\section*{Free-growth undercooling of tin on a flat nucleant facet}

\paragraph{Result.}
A tin cap wetting a circular facet of diameter $d$ grows freely if and only if the undercooling $\Delta T$ below the melting point exceeds
\begin{equation}\label{eq:fg}
\Delta T_{\mathrm{fg}}=\frac{4\gamma_{sl}}{\Delta S_v\,d},
\end{equation}
where $\gamma_{sl}$ is the solid--liquid interfacial energy and $\Delta S_v>0$ the entropy of fusion per volume. Free growth means that the Gibbs energy $G$ satisfies $\mathrm{d}G/\mathrm{d}h<0$ at every cap height $h\ge0$.

\paragraph{Premises.}
The facet is immersed in the melt and covered by solid from the start. The solid is a spherical cap pinned at the rim, of radius $a=d/2$, with volume and curved area
\begin{equation}\label{eq:geom}
V=\frac{\pi h}{6}(3a^2+h^2),\qquad A=\pi(a^2+h^2).
\end{equation}
The temperature is uniform, $\gamma_{sl}$ is isotropic, and thermal fluctuations are excluded. Solid and liquid have equal densities, and the melt's outer surface is fixed. Freezing lowers $G$ by $\Delta S_v\Delta T$ per volume, with $\Delta S_v$ constant; $G$ is zero at $h=0$.

For $\beta$-Sn on a PtSn$_4$ particle we take a model facet with $d$ = 200 nm and assume $\gamma_{sl}$ = 0.06 J/m$^2$, $\Delta S_v$ = 0.8 J/(cm$^3$\,K) and a liquid--vapour surface tension $\gamma_{lv}$ = 0.5 J/m$^2$. All numerical results are the model's.

\paragraph{Wrong attempt.}
Mistakenly charge the added cap area $\pi h^2$ with the surface tension of the melt:
\begin{equation}\label{eq:bad}
G_{\mathrm{w}}=\pi\gamma_{lv}h^2-\Delta S_v\Delta T\,V\qquad\text{(wrong)}.
\end{equation}
Setting $\mathrm{d}G_{\mathrm{w}}/\mathrm{d}h=0$ at the most sharply curved shape, the hemisphere $h=a$, gives
\begin{equation}\label{eq:badT}
\Delta T_{\mathrm{w}}=\frac{4\gamma_{lv}}{\Delta S_v\,d}\qquad\text{(wrong)},
\end{equation}
or 12.5 K.

\paragraph{Symptom.}
Let $\gamma_{sl}\to0$ at fixed $\gamma_{lv}$. Enlarging the cap then costs no interfacial energy, so any positive undercooling must drive free growth. Yet Eq.~\eqref{eq:badT} keeps a finite threshold, set by a surface whose area does not change as the cap grows.

\paragraph{Faulty line.}
The error enters in Eq.~\eqref{eq:bad}. The area $A$ separates solid from melt and touches no vapour, so its energy per area is $\gamma_{sl}$.

\paragraph{Mended derivation.}
The solid--facet area is constant and drops out, leaving
\begin{equation}
G=\pi\gamma_{sl}h^2-\Delta S_v\Delta T\,V.
\end{equation}
Differentiating with Eq.~\eqref{eq:geom} and using the abbreviation of Eq.~\eqref{eq:fg},
\begin{equation}\label{eq:slope}
\frac{\mathrm{d}G}{\mathrm{d}h}=\frac{\pi}{2}\Delta S_v(a^2+h^2)\left[\Delta T_{\mathrm{fg}}\frac{2ah}{a^2+h^2}-\Delta T\right].
\end{equation}
Because $a^2+h^2-2ah=(a-h)^2\ge0$, the fraction in the bracket has its maximum, 1, at $h=a$. For $\Delta T>\Delta T_{\mathrm{fg}}$ the slope is therefore negative at every height. For $0<x\le1$, where $x=\Delta T/\Delta T_{\mathrm{fg}}$, the bracket vanishes when $xh^2-2ah+xa^2=0$, and the cap stalls at the smaller root,
\begin{equation}\label{eq:stall}
h_{\mathrm{s}}=a\,\frac{1-\sqrt{1-x^2}}{x}.
\end{equation}
This proves the result.

\paragraph{Size of the error.}
The model's threshold is $\Delta T_{\mathrm{fg}}$ = 1.50 K. The wrong attempt is too high by 11 K, a factor $\gamma_{lv}/\gamma_{sl}$ = 8.33 that is independent of $d$ and $\Delta S_v$. At an undercooling of 5 K, Eq.~\eqref{eq:stall} with the wrong threshold predicts a cap stalled at a height of 20.9 nm, whereas Eq.~\eqref{eq:slope} shows that it grows freely. At this undercooling free growth requires a facet wider than 60 nm; the wrong attempt demands more than 500 nm and so counts the 200 nm particle as inactive.

The line of the applied undercooling, 5 K, passes above the whole mended curve but runs into the wrong one at $h$ = 20.9 nm, the spurious stall. Each curve is the undercooling at which the slope of the Gibbs energy vanishes at height $h$, for $d$ = 200 nm and $\Delta S_v$ = 0.8 J/(cm$^3$\,K), so the cap grows wherever $\Delta T$ lies above it. Both have the shape $2ah/(a^2+h^2)$ and peak at the hemisphere, the mended one at $\Delta T_{\mathrm{fg}}$ = 1.50 K and the wrong one at $\Delta T_{\mathrm{w}}$ = 12.5 K.

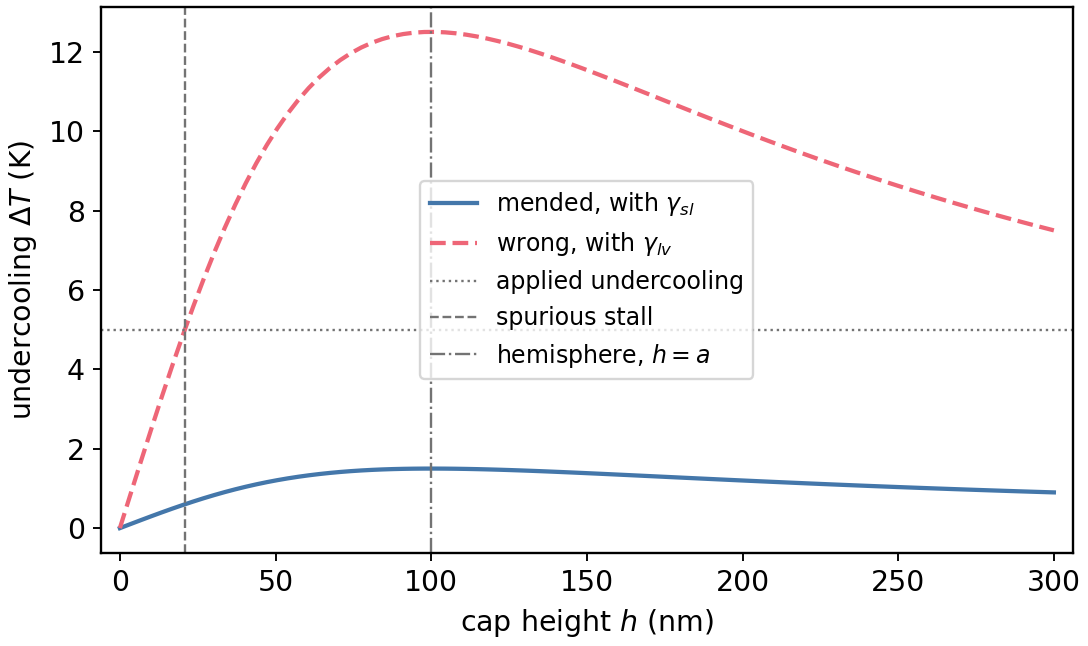

